\section*{Inferring neck and belly scattering from an excess over Matthiessen's rule}

Adding the phonon resistivity of a copper line to the cold resistivity caused by dissolved gold gives a lower bound on the resistivity of the alloyed line. The excess over that sum measures how differently the two mechanisms treat different electrons. This tutorial derives the bound, evaluates the excess for two groups of electrons, and inverts it for a dilute Cu--Au model alloy.

\subsection*{The inequality}

Let $e>0$ be the elementary charge, $f_0$ the Fermi function and $v_x$ the velocity along the current. In the relaxation-time approximation the conductivity of a cubic metal is
\begin{equation}
\sigma=\int w(\mathbf k)\,\tau(\mathbf k)\,d^3k,\qquad
w=\frac{e^2}{4\pi^3}\,v_x^2\left(-\frac{\partial f_0}{\partial E}\right)\ge 0 ,
\label{eq:sigma}
\end{equation}
with both spin directions included. Mechanism 1 is phonon scattering and mechanism 2 is scattering by gold. Three premises are used:
\begin{itemize}
\item the rates add state by state, $1/\tau=1/\tau_1+1/\tau_2$;
\item $\tau_1$ and $\tau_2$ are positive and finite;
\item the weight $w$ is the same whether one mechanism acts or both.
\end{itemize}
Write $\sigma_1,\sigma_2$ for the conductivities with one mechanism acting alone, and $\rho_i=1/\sigma_i$, $\rho=1/\sigma$.

For any number $\theta$, multiplying out shows that
\begin{equation}
\theta^2\tau_1+(1-\theta)^2\tau_2-\frac{\tau_1\tau_2}{\tau_1+\tau_2}
=\frac{[\theta\tau_1-(1-\theta)\tau_2]^2}{\tau_1+\tau_2}.
\label{eq:square}
\end{equation}
Choose $\theta=\sigma_2/(\sigma_1+\sigma_2)$, multiply by $w$ and integrate:
\begin{equation}
\frac{\sigma_1\sigma_2}{\sigma_1+\sigma_2}-\sigma
=\int w\,\frac{(\sigma_2\tau_1-\sigma_1\tau_2)^2}{(\sigma_1+\sigma_2)^2(\tau_1+\tau_2)}\,d^3k\;\ge 0 .
\label{eq:deficit}
\end{equation}
The first term on the left is $1/(\rho_1+\rho_2)$, so
\begin{equation}
\rho\ge\rho_1+\rho_2 .
\label{eq:ineq}
\end{equation}
Equality requires the squared bracket to vanish wherever $w>0$. The ratio $\tau_1/\tau_2$ must then be the same for all contributing states, apart from sets of zero weight.

\subsection*{The excess for two groups}

The model divides the contributing states into a neck group (n) and a belly group (b), each with its own constant $\tau_1$ and $\tau_2$. Let $W_n$ and $W_b$ be the integrals of $w$ over the groups. The unknowns are the neck's shares of the current when one mechanism acts alone:
\begin{equation}
x=\frac{W_n\tau_{1n}}{\sigma_1},\qquad y=\frac{W_n\tau_{2n}}{\sigma_2}.
\label{eq:shares}
\end{equation}
The groups conduct in parallel, while within a group the two resistivities add. The neck has resistivity $\rho_1/x+\rho_2/y$ and the belly $\rho_1/(1-x)+\rho_2/(1-y)$. With
\begin{equation}
A=\frac{\rho_1}{x(1-x)},\qquad B=\frac{\rho_2}{y(1-y)},
\end{equation}
these become $(1-x)A+(1-y)B$ and $xA+yB$, and their sum is $A+B$. The excess $\Delta=\rho-\rho_1-\rho_2$ therefore obeys
\begin{align}
(A+B)\Delta&=[(1-x)A+(1-y)B]\,[xA+yB]\nonumber\\
&\quad-(A+B)[x(1-x)A+y(1-y)B]\nonumber\\
&=(x-y)^2AB .
\end{align}
The terms in $A^2$ and $B^2$ cancel. Inserting $A$ and $B$ gives the closed form
\begin{equation}
\Delta=\frac{\rho_1\rho_2\,(x-y)^2}{y(1-y)\,\rho_1+x(1-x)\,\rho_2}.
\label{eq:excess}
\end{equation}

\subsection*{The data}

Three copper lines are measured at 200 K: one without gold, line A with little gold, and line B with more. Lines A and B are also measured at 4 K, where the model has no phonon scattering. The values below are made for this exercise and rounded as readings are. They are corrected for thermal contraction.

\begin{center}
\begin{tabular}{lll}
Quantity & Symbol & Value (n$\Omega\,$m)\\ \hline
Pure line, 200 K & $\rho_1$ & 10.482\\
Line A, 4 K & $\rho_{2A}$ & 2.763\\
Line B, 4 K & $\rho_{2B}$ & 11.035\\
Line A, 200 K & $\rho_A$ & 13.559\\
Line B, 200 K & $\rho_B$ & 22.367
\end{tabular}
\end{center}

Each reading has an independent standard uncertainty $u=$ 0.001 n$\Omega\,$m. Each line also has an independent relative uncertainty $g=$ 0.01\% in its geometry factor, which multiplies all readings of that line by a common factor.

The model takes $W_n$ and $W_b$ to be equal in all lines and at both temperatures. Gold scattering is independent of temperature, and more gold raises its rate by the same factor in both groups. Phonon scattering at 200 K is the same in all lines. Then $x$ and $y$ are common to lines A and B.

The excesses are $\Delta_A=$ 0.314 n$\Omega\,$m and $\Delta_B=$ 0.850 n$\Omega\,$m. For line $j$, geometry errors $\varepsilon_0$ of the pure line and $\varepsilon_j$ of the alloyed line shift the excess by $\varepsilon_j(\rho_1+\Delta_j)-\varepsilon_0\rho_1$. Hence
\begin{equation}
u^2(\Delta_j)=3u^2+g^2\left[\rho_1^2+(\rho_1+\Delta_j)^2\right],
\end{equation}
which gives 0.0023 n$\Omega\,$m for line A and 0.0023 n$\Omega\,$m for line B. Both excesses are more than ten times their uncertainties.

\subsection*{Inversion}

\textbf{Step 1: a linear problem.} Define
\begin{equation}
\alpha=\frac{y(1-y)}{(y-x)^2},\qquad \beta=\frac{x(1-x)}{(y-x)^2},\qquad
s_j=\frac{\rho_1\rho_{2j}}{\Delta_j}.
\label{eq:alphabeta}
\end{equation}
Equation \eqref{eq:excess} then reads $s_j=\alpha\rho_1+\beta\rho_{2j}$ for $j=A,B$, with the solution
\begin{equation}
\beta=\frac{s_B-s_A}{\rho_{2B}-\rho_{2A}},\qquad
\alpha=\frac{\rho_{2B}s_A-\rho_{2A}s_B}{\rho_1(\rho_{2B}-\rho_{2A})}.
\label{eq:linear}
\end{equation}
The data give $\alpha=$ 7.40 and $\beta=$ 5.30.

\textbf{Step 2: the shares.} Exchanging the group names replaces $x,y$ by $1-x,1-y$ and leaves $\alpha,\beta$ unchanged. Resistivities of this kind cannot settle the names. The model assumes that the neck is the group with the smaller $\tau_1/\tau_2$, which means $x<y$.

Put $d=y-x>0$. Subtracting the definitions in \eqref{eq:alphabeta} gives $\alpha-\beta=(1-x-y)/d$. With
\begin{equation}
P=1+\alpha-\beta,\qquad Q=1-\alpha+\beta,
\end{equation}
it follows that $x=(1-Pd)/2$ and $y=(1+Qd)/2$. Inserting $x$ into $x(1-x)=\beta d^2$ yields $1=(P^2+4\beta)d^2$, so $d=1/\sqrt S$ and
\begin{equation}
x=\frac12\left(1-\frac{P}{\sqrt S}\right),\quad
y=\frac12\left(1+\frac{Q}{\sqrt S}\right),\quad
S=(\alpha-\beta)^2+2(\alpha+\beta)+1 .
\label{eq:xy}
\end{equation}
Since $S=P^2+4\beta=Q^2+4\alpha$, positive $\alpha$ and $\beta$ give shares between 0 and 1.

\textbf{Step 3: the scattering contrast.} The weights cancel from the ratio
\begin{equation}
\kappa=\frac{\tau_{1n}/\tau_{2n}}{\tau_{1b}/\tau_{2b}}
=\frac{x(1-y)}{y(1-x)}
=\frac{L-\sqrt S}{L+\sqrt S},\qquad L=1+\alpha+\beta .
\label{eq:kappa}
\end{equation}
The last form uses $P+Q=2$ and $S+PQ=2L$.

\subsection*{How the errors carry through}

All errors are treated to first order. Varying $s_j=\alpha\rho_1+\beta\rho_{2j}$ gives
\begin{equation}
\rho_1\,\delta\alpha+\rho_{2j}\,\delta\beta
=\delta s_j-\alpha\,\delta\rho_1-\beta\,\delta\rho_{2j}\equiv h_j .
\end{equation}
Let $K_j=s_j/\Delta_j$. Differentiating $s_j$ and using $s_j/\rho_1-\alpha=\beta\rho_{2j}/\rho_1$ and $s_j/\rho_{2j}-\beta=\alpha\rho_1/\rho_{2j}$ gives
\begin{equation}
h_j=-K_j\,\delta\rho_j+\frac{G_j}{\rho_1}\,\delta\rho_1+M_j\,\delta\rho_{2j},
\label{eq:h}
\end{equation}
\begin{equation}
G_j=K_j\rho_1+\beta\rho_{2j},\qquad M_j=K_j+\frac{\alpha\rho_1}{\rho_{2j}} .
\end{equation}
For geometry errors, $\delta\rho_1=\varepsilon_0\rho_1$, $\delta\rho_j=\varepsilon_j\rho_j$ and $\delta\rho_{2j}=\varepsilon_j\rho_{2j}$. Equation \eqref{eq:h} then reduces to $h_j=(\varepsilon_0-\varepsilon_j)G_j$. A scale error common to all lines cancels.

For any inferred quantity $f(\alpha,\beta)$, solving for $\delta\alpha$ and $\delta\beta$ gives $\delta f=f_Ah_A+f_Bh_B$ with
\begin{equation}
f_A=\frac{(\rho_{2B}/\rho_1)\,\partial_\alpha f-\partial_\beta f}{\rho_{2B}-\rho_{2A}},\qquad
f_B=\frac{\partial_\beta f-(\rho_{2A}/\rho_1)\,\partial_\alpha f}{\rho_{2B}-\rho_{2A}} .
\end{equation}
The independent errors add in squares:
\begin{align}
u^2(f)&=\left(\frac{u^2}{\rho_1^2}+g^2\right)(f_AG_A+f_BG_B)^2\nonumber\\
&\quad+\sum_{j=A,B}f_j^2\left[u^2(K_j^2+M_j^2)+g^2G_j^2\right].
\label{eq:var}
\end{align}
The first term comes from the pure line, which enters both equations; the sum comes from the alloyed lines.

The derivatives follow from \eqref{eq:xy} with $\partial_\alpha S=2P$ and $\partial_\beta S=2Q$:
\begin{align}
\partial_\alpha x&=-\frac{2\beta}{S^{3/2}}, & \partial_\beta x&=\frac{L}{S^{3/2}},\\
\partial_\alpha y&=-\frac{L}{S^{3/2}}, & \partial_\beta y&=\frac{2\alpha}{S^{3/2}} .
\end{align}
Because $x(1-x)=\beta/S$ and $y(1-y)=\alpha/S$, the contrast has
\begin{equation}
\partial_\alpha\ln\kappa=\frac{Q}{\alpha\sqrt S},\qquad
\partial_\beta\ln\kappa=\frac{P}{\beta\sqrt S},\qquad
u(\kappa)=\kappa\,u(\ln\kappa).
\end{equation}

\subsection*{Results}

\begin{center}
\begin{tabular}{lll}
Inferred parameter & Value & Standard uncertainty\\ \hline
Neck share, phonons alone, $x$ & 0.221 & 0.011\\
Neck share, gold alone, $y$ & 0.401 & 0.013\\
Contrast $\kappa$ & 0.423 & 0.004
\end{tabular}
\end{center}

Inserting $x$ and $y$ into the parallel-group model returns the measured $\rho_A$ and $\rho_B$. Two equations fix two unknowns, so this confirms the algebra and leaves the model's premises untested. The values belong to the model with its assumed group naming.

The contrast has a smaller relative uncertainty than either share. In the variance of $\ln\kappa$, line A contributes more than line B and more than the pure line. Reducing the errors of the lightly alloyed line therefore lowers the largest of the three contributions.

The fit also corrects a resistance estimate. From $\Delta/\rho_2=\rho_1/(\alpha\rho_1+\beta\rho_2)$, the limit of small gold content is
\begin{equation}
\rho-\rho_1\;\to\;\left(1+\frac1\alpha\right)\rho_2 .
\end{equation}
In this limit, each n$\Omega\,$m of cold gold resistivity adds 1.14 n$\Omega\,$m at 200 K. Simple addition of $\rho_1$ and $\rho_2$ omits the part $\rho_2/\alpha$.

The cold gold resistivity $\rho_2$ is varied in the figure, which shows the excess $\Delta$ at 200 K with $\rho_1=$ 10.482 n$\Omega\,$m, $\alpha=$ 7.40 and $\beta=$ 5.30 held fixed. The model curve passes through the two measured excesses by construction, and it bends away below the small-gold limit $\rho_2/\alpha$ as gold is added. At line B this limit would give an excess of 1.49 n$\Omega\,$m, against the measured 0.850 n$\Omega\,$m.

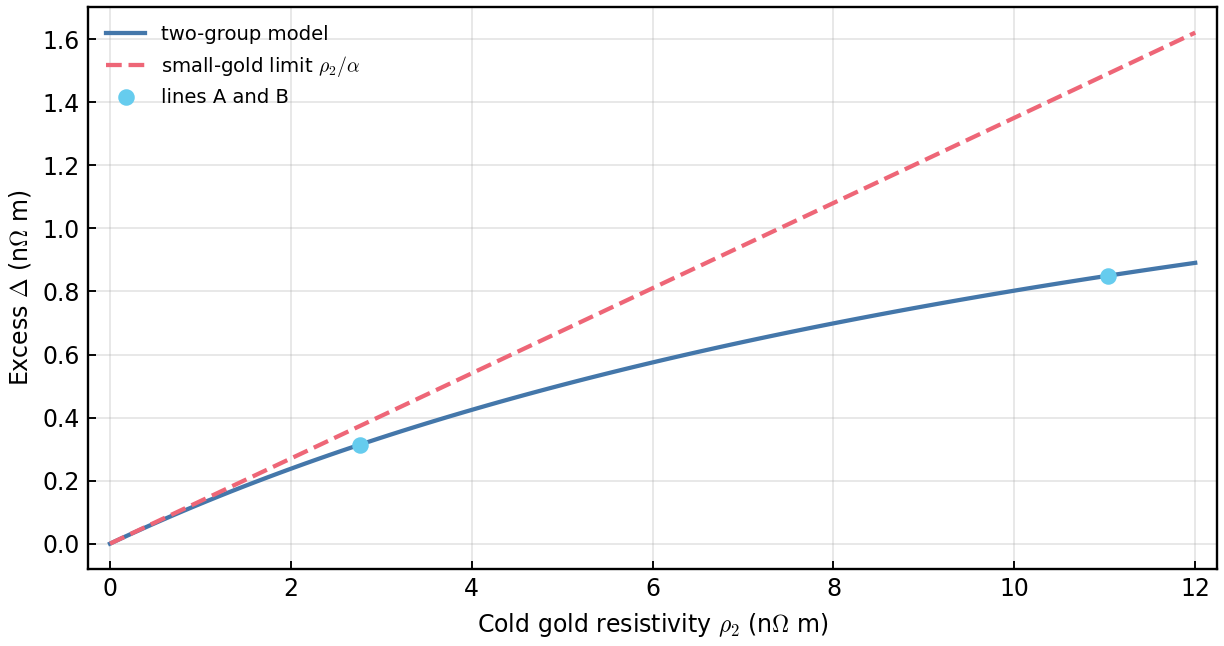

